Sn⁹⁺, array 4d⁵–4d⁴4f: line number, line width and array width from gaps

PROBLEM

A model calculation of the Sn⁹⁺ array draws L line positions at random and broadens every line by the Stark effect. It passes on one thing: which photon energies are covered by a line and which are not. Energies x are measured from the array centre.

Data, made for this exercise and rounded as such output would be:

- Uncovered fraction in a narrow window at x = 0: G₀ = 0.45 ± 0.01
- Uncovered fraction in a narrow window at x = a = 4 eV: Gₐ = 0.72 ± 0.01
- Mean length of the gaps that start in the central window, each followed to its end: ℓ = 12.5 ± 0.2 meV

The ± values are standard errors and include rounding. Each reading comes from its own batch of spectra, so the three errors are independent.

Find the standard deviation s of the array, the full line width w and the number of lines L. Carry the errors through. Then find the broadening at which the array merges into a band.

MODEL

- Line centres are independent, with density g(x) = exp(−x²/2s²) / (√(2π) s).
- All lines have the same full width at half maximum, w. A line covers the energies within w/2 of its centre.
- w ≪ s and ℓ ≪ s; L is large.

FORWARD RELATIONS

1. Gap fraction. One line covers x with probability P = ∫g dx′ from x − w/2 to x + w/2. For w ≪ s, P = w g(x). All L lines miss x with probability (1 − P)ᴸ. For L → ∞ at fixed LP this tends to exp(−LP):

G(x) = exp[−T(x)],  T(x) = T₀ exp(−x²/2s²),  T₀ = L w / (√(2π) s).

2. Gap length. In the same limit the centres near x = 0 form a Poisson process of density λ = L/(√(2π) s). Neighbouring centres are a distance D apart, with probability density λ exp(−λD). A gap exists if D > w; its length is D − w. Hence

ℓ = ∫(D − w) λ exp(−λD) dD / exp(−λw) = 1/λ, integral from w to ∞.

The mean gap length does not depend on w. It fixes the line density, and G₀ then fixes the width.

INVERSION

Put T₀ = −ln G₀, Tₐ = −ln Gₐ, q = ln(T₀/Tₐ). A real s requires G₀ < Gₐ < 1. Then

s = a / √(2q)
w = ℓ T₀
L = √(2π) s / ℓ

Numbers: T₀ = 0.799, Tₐ = 0.329, q = 0.888.

ERRORS, TO FIRST ORDER

Define e₀ = δG₀/(G₀T₀), eₐ = δGₐ/(GₐTₐ), e_ℓ = δℓ/ℓ. Since δT = −δG/G, the relative changes of T₀ and Tₐ are −e₀ and −eₐ, and δq = eₐ − e₀. Therefore

δs/s = (e₀ − eₐ)/(2q)
δw/w = e_ℓ − e₀
δL/L = (e₀ − eₐ)/(2q) − e_ℓ

The standard deviations of e₀, eₐ and e_ℓ are u₀ = 2.8 %, uₐ = 4.2 % and u_ℓ = 1.6 %. Independent errors add in squares:

(σ_s/s)² = (u₀² + uₐ²)/(4q²)
(σ_w/w)² = u₀² + u_ℓ²
(σ_L/L)² = (u₀² + uₐ²)/(4q²) + u_ℓ²

RESULT

s = 3.00 ± 0.09 eV
w = 10.0 ± 0.3 meV
L = 602 ± 20

The off-centre reading contributes more to the error of s than the central one, because uₐ > u₀.

L and w share the errors of G₀ and ℓ, with opposite signs. Their relative covariance is −u₀²/(2q) − u_ℓ², a correlation coefficient of −0.66. In the product Lw = √(2π) s T₀ the error of ℓ cancels:

δ(Lw)/(Lw) = [1/(2q) − 1] e₀ − eₐ/(2q).

This gives 2.7 %. Adding the errors of L and w as if independent would give 4.6 %.

CHECK OF THE LIMIT

With the inferred s, w and L, the unexpanded (1 − P)ᴸ gives 0.4498 at x = 0 and 0.7199 at x = a. Both differ from the data by less than a tenth of the standard error. Both w and ℓ are below s/100.

WHEN DOES THE ARRAY MERGE?

Call the centre merged when its uncovered fraction is at most f. From G₀ = exp(−T₀):

L w ≥ √(2π) s ln(1/f), or w ≥ ℓ ln(1/f).

At L w = √(2π) s = 2.51 s, a fraction 1/e = 0.368 is still uncovered. A small f therefore needs L w well above this value. The data give L w = 2.00 s: the array has not merged.

For f = 0.01 the width must reach 57.6 meV, a factor

k = ln(1/f)/T₀ = 5.77 ± 0.16

above the inferred one. The relative error of k is u₀; Gₐ and ℓ do not enter. If w is assumed proportional to the electron density, with L and s fixed, k is also the factor by which that density must rise. At this width the unexpanded (1 − P)ᴸ gives an uncovered fraction of 0.0098 at the centre.

Broadening the lines from the inferred w to ℓ ln(1/f) lowers the uncovered fraction G(x) across the whole array, plotted here from the limiting form with s = 3.00 eV and ℓ = 12.5 meV held fixed. The middle curve, w = ℓ, is the case L w = √(2π) s. When the centre merges at f = 0.01, the wings are still open: at x = 4 eV a fraction 0.15 remains uncovered.

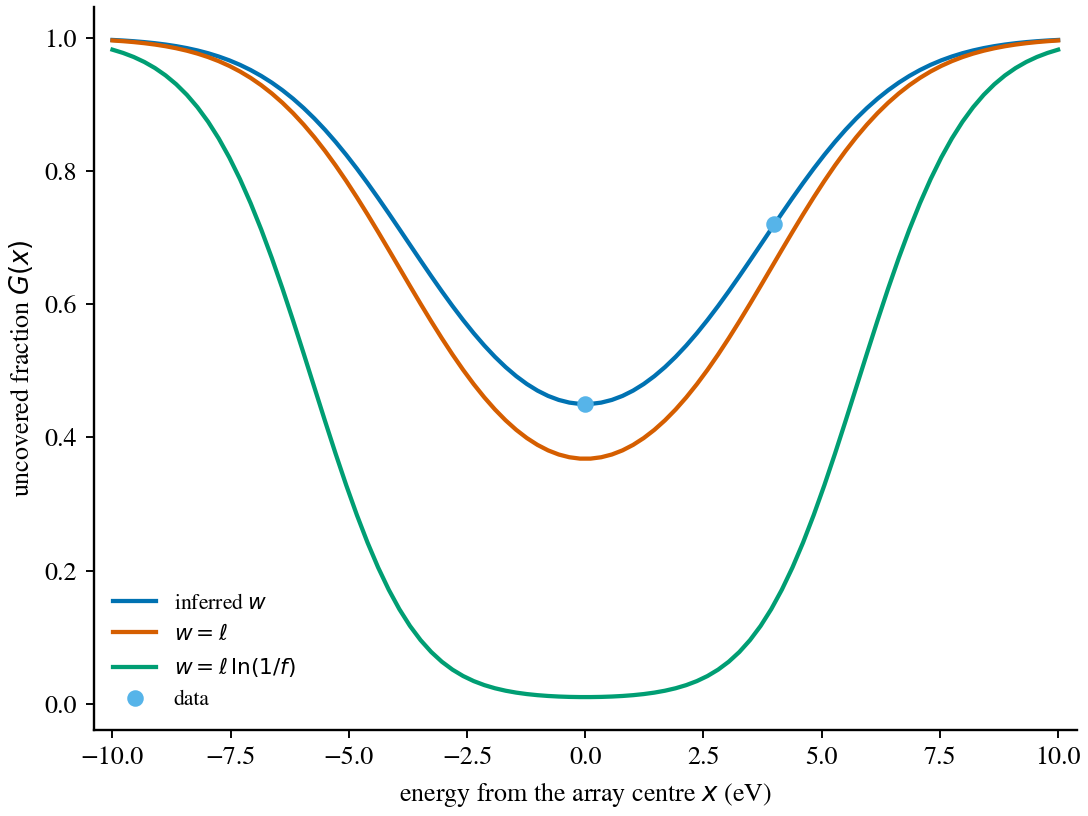

